# Magnetic Grüneisen ratio: thermal scaling and quantum critical scaling

## Question (20 marks)

A metal has a magnetic contribution $S_m(T,P)$ to its molar entropy. Find the ratio $\Gamma_m=\alpha_m/C_m$ of the magnetic thermal expansion to the magnetic heat capacity in two cases.

1. $S_m=f(T/T^*(P))$, with one pressure-dependent temperature scale $T^*$. Compare the result with the ratio of jumps at a continuous transition.
2. $S_m$ obeys quantum critical scaling about a critical pressure $P_c$. Find $\Gamma_m$ at $P=P_c$, and for $T\to0$ at fixed $P\neq P_c$.

Evaluate the second case for a model of YbRh$_2$Si$_2$ with slight Ge substitution.

## Premises and conventions

**Free energy.** The molar Gibbs energy is a sum $G=G_m+G_{\rm rest}$, taken at fixed composition and fixed magnetic field. The magnetic parts of entropy and molar volume are

$$S_m=-\left(\frac{\partial G_m}{\partial T}\right)_P,\qquad V_m=\left(\frac{\partial G_m}{\partial P}\right)_T .$$

Away from transition lines $G_m$ has continuous second derivatives.

**Response functions.** With a fixed reference molar volume $V$,

$$\alpha_m=\frac1V\left(\frac{\partial V_m}{\partial T}\right)_P,\qquad C_m=T\left(\frac{\partial S_m}{\partial T}\right)_P .$$

Thus $\alpha_m$ is a volume expansion coefficient, $C_m$ is a molar heat capacity at constant pressure, and $\Gamma_m$ has the unit mol/J. Wherever the ratio is formed, $C_m>0$ is a premise.

## Solution

### (a) The ratio as a property of the entropy (3 marks)

The mixed second derivatives of $G_m$ are equal, so

$$\left(\frac{\partial V_m}{\partial T}\right)_P=\frac{\partial^2G_m}{\partial T\,\partial P}=-\left(\frac{\partial S_m}{\partial P}\right)_T .$$

Division by $V$ gives $\alpha_m=-(1/V)(\partial S_m/\partial P)_T$, and therefore

$$\boxed{\;\Gamma_m=-\frac{1}{VT}\,\frac{(\partial S_m/\partial P)_T}{(\partial S_m/\partial T)_P}\;}\tag{1}$$

A constant factor in $S_m$ cancels from this ratio. The sign of $\Gamma_m$ is opposite to that of $(\partial S_m/\partial P)_T$, because $C_m>0$.

### (b) One temperature scale (3 marks)

Let $S_m=f(t)$ with $t=T/T^*(P)$ and $T^*>0$. The chain rule gives

$$\left(\frac{\partial S_m}{\partial T}\right)_P=\frac{f'(t)}{T^*},\qquad
\left(\frac{\partial S_m}{\partial P}\right)_T=-f'(t)\,\frac{T}{T^{*2}}\frac{dT^*}{dP}=-t f'(t)\,\frac{d\ln T^*}{dP}.$$

Hence $C_m=t f'(t)$, and the same factor $t f'(t)$ appears in $\alpha_m$. It cancels in (1):

$$\boxed{\;\Gamma_m=\frac1V\frac{d\ln T^*}{dP}\;}\tag{2}$$

At a given pressure the ratio is independent of temperature, whatever the shape of $f$. If $T^*$ rises with pressure, the magnetic expansion is positive.

### (c) Agreement with the Ehrenfest ratio (3 marks)

Consider a continuous transition on a line $T_c(P)$. Let $\Delta$ denote the value on the low-temperature side minus that on the high-temperature side. The premises are that $S_m$ is continuous on the line, that its first derivatives have finite limits from each side, that $\Delta C_m\neq0$, and that $G_{\rm rest}$ is smooth there.

Continuity means $\Delta S_m(T_c(P),P)=0$ for every $P$ on the line. Differentiation along the line gives

$$\Delta\!\left(\frac{\partial S_m}{\partial T}\right)_{\!P}\frac{dT_c}{dP}+\Delta\!\left(\frac{\partial S_m}{\partial P}\right)_{\!T}=0 .$$

The first jump is $\Delta C_m/T_c$ and the second is $-V\Delta\alpha_m$, so

$$\frac{\Delta\alpha_m}{\Delta C_m}=\frac{1}{V}\frac{d\ln T_c}{dP}.\tag{3}$$

Now suppose that the transition belongs to the scaling function of part (b): $f$ is continuous and has a kink at a fixed argument $t_c$. Then $T_c=t_cT^*$, and since $t_c$ does not depend on pressure,

$$\frac{d\ln T_c}{dP}=\frac{d\ln T^*}{dP}.$$

The jump ratio (3) therefore equals the ratio (2) found on either side of the transition.

### (d) Quantum critical scaling (3 marks)

From here on, $S_m$ is the critical part of the magnetic entropy, and any non-critical part is counted in $G_{\rm rest}$. Define

$$\theta=\frac{T}{T_0},\qquad r=\frac{P-P_c}{P_0},\qquad x=\frac{r}{\theta^{1/(\nu z)}},$$

where $T_0$ and $P_0$ are positive constants. The spatial dimension is $d$, the correlation-length exponent is $\nu>0$ and the dynamical exponent is $z>0$. The scaling premise is

$$S_m=S_0\,\theta^{d/z}f(x),\qquad S_0>0,\quad f(x)>0,\tag{4}$$

with $f$ continuously differentiable.

At fixed $T$, $\partial x/\partial P=\theta^{-1/(\nu z)}/P_0$, hence

$$\left(\frac{\partial S_m}{\partial P}\right)_T=\frac{S_0}{P_0}\,\theta^{d/z-1/(\nu z)}f'(x).$$

At fixed $P$, $T\,\partial x/\partial T=-x/(\nu z)$, hence

$$C_m=S_0\,\theta^{d/z}\left[\frac dz f(x)-\frac{x f'(x)}{\nu z}\right].$$

Substitution in (1) gives

$$\Gamma_m=-\frac{\theta^{-1/(\nu z)}}{VP_0}\;
\frac{f'(x)}{\dfrac dz f(x)-\dfrac{x f'(x)}{\nu z}} .\tag{5}$$

### (e) At the critical pressure (2 marks)

For $P=P_c$ both $r$ and $x$ vanish at every $T>0$. Equation (5) becomes

$$\boxed{\;\Gamma_m(T,P_c)=-\frac{1}{VP_0}\,\frac zd\,\frac{f'(0)}{f(0)}\left(\frac{T}{T_0}\right)^{-1/(\nu z)}\;}\tag{6}$$

If $f'(0)\neq0$, the ratio diverges as $T^{-1/(\nu z)}$ for $T\to0$, since $\nu z>0$. Its sign is opposite to that of $f'(0)$. If $f'(0)=0$, the ratio at $P_c$ is zero, so the condition on $f'(0)$ is needed.

### (f) Zero temperature at fixed distance from the critical pressure (4 marks)

Scaling alone does not fix the behaviour of $f$ at large $|x|$. The further premise is that, on both sides of $P_c$, the entropy vanishes as a power $T^{y}$ with $y>0$, in the sense that

$$\frac{C_m}{S_m}=\frac{\partial\ln S_m}{\partial\ln T}\longrightarrow y\qquad(T\to0,\ P\neq P_c).\tag{7}$$

For a heat capacity linear in $T$, $y=1$.

Let $\ell(x)=x f'(x)/f(x)$. The expressions for $C_m$ and $S_m$ in part (d) give

$$\frac{C_m}{S_m}=\frac dz-\frac{\ell}{\nu z}.$$

Condition (7) then requires

$$\ell\longrightarrow \nu z\left(\frac dz-y\right)=-\nu(yz-d).$$

In (5) replace $\theta^{-1/(\nu z)}$ by $x/r$ and use $P_0r=P-P_c$:

$$\Gamma_m=-\frac{1}{V(P-P_c)}\;\frac{\ell}{d/z-\ell/(\nu z)} .$$

The denominator tends to $y$ and the numerator to $-\nu(yz-d)$. Hence

$$\boxed{\;\Gamma_m\longrightarrow\frac{\mathcal G}{V(P-P_c)},\qquad \mathcal G=\frac{\nu(yz-d)}{y}\;}\tag{8}$$

The constant $\mathcal G$ depends on the exponents and the dimension, and $S_0$, $T_0$, $P_0$ and the shape of $f$ have dropped out. This is the sense in which it is universal. For $yz\neq d$ the limit changes sign across $P_c$ and diverges as $P\to P_c$.

**Check by the crossover scale.** Set $T^*=T_0|r|^{\nu z}$. Then $|x|=(T/T^*)^{-1/(\nu z)}$, and (4) can be written on each side of $P_c$ as

$$S_m=S_0|r|^{\nu d}\,g_\pm(T/T^*).$$

Differentiation at fixed $T$ gives

$$\left(\frac{\partial S_m}{\partial P}\right)_T=\frac{\nu d}{P-P_c}S_m-C_m\frac{d\ln T^*}{dP},\qquad \frac{d\ln T^*}{dP}=\frac{\nu z}{P-P_c}.$$

Consequently

$$\Gamma_m=\frac{1}{V(P-P_c)}\left[\nu z-\nu d\,\frac{S_m}{C_m}\right].$$

With $S_m/C_m\to1/y$ this reproduces (8). The first term is the one-scale result (2). The second comes from the pressure-dependent prefactor $|r|^{\nu d}$, which case 1 does not have.

**Where the sign changes at finite temperature.** Let $yz>d$. Then $\ell$ is negative at large $|x|$, so $f'<0$ at large positive $x$ and $f'>0$ at large negative $x$. Since $f'$ is continuous, it vanishes at some $x_0$. By (5), $\Gamma_m$ vanishes there, at the pressure

$$P=P_c+P_0x_0\left(\frac{T}{T_0}\right)^{1/(\nu z)},\tag{9}$$

which tends to $P_c$ as $T\to0$. At this pressure the entropy is stationary with respect to $P$.

### (g) Numerical illustration (2 marks)

Take a model metal of composition YbRh$_2$(Si$_{1-w}$Ge$_w$)$_2$ with $w$ = 5 percent. The composition is held fixed. All parameters below are assumed and describe the model, not measured properties of the compound:

- molar volume per formula unit $V$ = 50 cm³/mol;
- critical pressure $P_c$ = 0.2 GPa, and scales $P_0$ = 1 GPa, $T_0$ = 20 K and $S_0$ = 5 J/(mol K);
- $d$ = 2, $z$ = 2.5, $\nu$ = 0.6 and $y$ = 1.

The assumed scaling function is

$$f(x)=\left[1+(x-x_0)^2\right]^{-\kappa/2},\qquad \kappa=\nu(yz-d),$$

with an assumed peak position $x_0$ = 0.5. Its logarithmic derivative gives

$$\ell(x)=-\frac{\kappa x(x-x_0)}{1+(x-x_0)^2}\longrightarrow-\kappa\qquad(x\to\pm\infty),$$

as part (f) requires. Since $x(x-x_0)\ge-x_0^2/4$ and $1+(x-x_0)^2\ge1$,

$$\frac{C_m}{S_m}\ge\frac dz-\frac{\kappa x_0^2}{4\nu z},$$

which is 0.787 here. Thus $C_m>0$ at all pressures and temperatures $T>0$ of the model.

Equation (5) becomes

$$\Gamma_m=\frac{\theta^{-1/(\nu z)}}{VP_0}\;\frac{\kappa(x-x_0)}{\dfrac dz\left[1+(x-x_0)^2\right]+\dfrac{\kappa}{\nu z}x(x-x_0)} .\tag{10}$$

The exponents give $1/(\nu z)$ = 0.667 and $\mathcal G$ = 0.300. For pressures 0.1 GPa below and above $P_c$, and at $P_c$ itself, (10) gives these values of $\Gamma_m$ in mol/J:

| $T$ (K) | $P$ = 0.100 GPa | $P=P_c$ | $P$ = 0.300 GPa |
|---|---|---|---|
| 1 | −2.48 × 10⁻⁵ | −2.21 × 10⁻⁵ | 1.19 × 10⁻⁵ |
| 0.2 | −4.53 × 10⁻⁵ | −6.46 × 10⁻⁵ | 5.78 × 10⁻⁵ |
| 0.02 | −5.73 × 10⁻⁵ | −3.00 × 10⁻⁴ | 6.20 × 10⁻⁵ |
| limit $T\to0$ | −6.00 × 10⁻⁵ | diverges | 6.00 × 10⁻⁵ |

**At $P_c$.** Here $f'(0)/f(0)=\kappa x_0/(1+x_0^2)$ is positive, so $\Gamma_m$ is negative. Cooling from 0.2 K to 0.02 K multiplies its magnitude by 4.64, which is $(T_2/T_3)^{1/(\nu z)}$ for these two temperatures. At 0.2 K the heat capacity is $C_m=S_0(d/z)\theta^{d/z}f(0)$ = 0.0972 J/(mol K), and the expansion coefficient is $\alpha_m=\Gamma_mC_m$ = −6.28 × 10⁻⁶ K⁻¹.

**Away from $P_c$.** At 0.02 K the magnitude of $\Gamma_m$ is 4.5 percent below its limit on the low-pressure side and 3.3 percent above it on the high-pressure side. The signs are opposite, as (8) states.

**Sign change.** By (9), $\Gamma_m$ vanishes 23.2 MPa above $P_c$ at 0.2 K and 5.00 MPa above $P_c$ at 0.02 K. The zero moves toward $P_c$ on cooling. The model thus shows a ratio that diverges at $P_c$ and tends to finite values of opposite sign on its two sides.

How does the sign change of $\Gamma_m$ near $P_c$ develop on cooling? The plot shows (10) against pressure at temperatures of 1 K, 0.5 K and 0.2 K, with all other parameters of the model held fixed. On cooling, the zero moves toward $P_c$ from above, the curve rises more steeply through it, and the negative minimum below $P_c$ deepens and moves toward $P_c$.

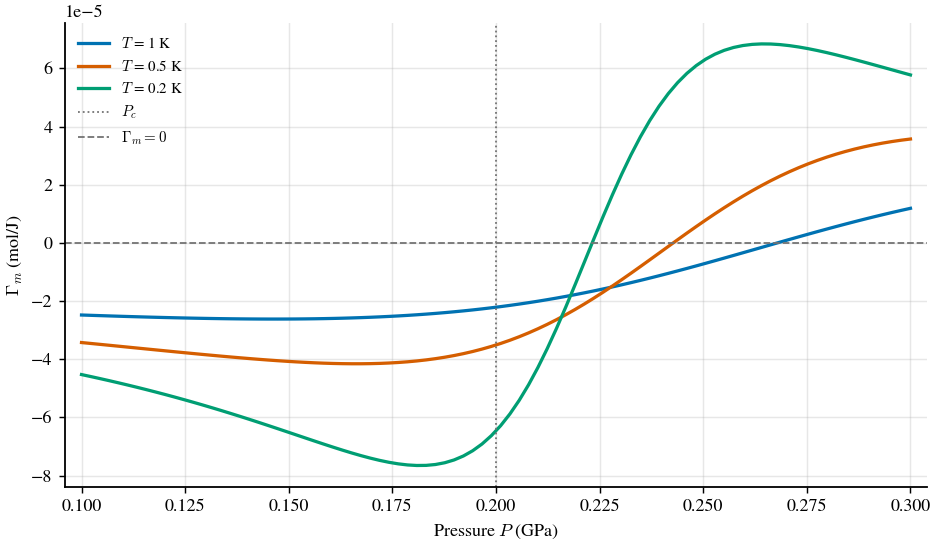

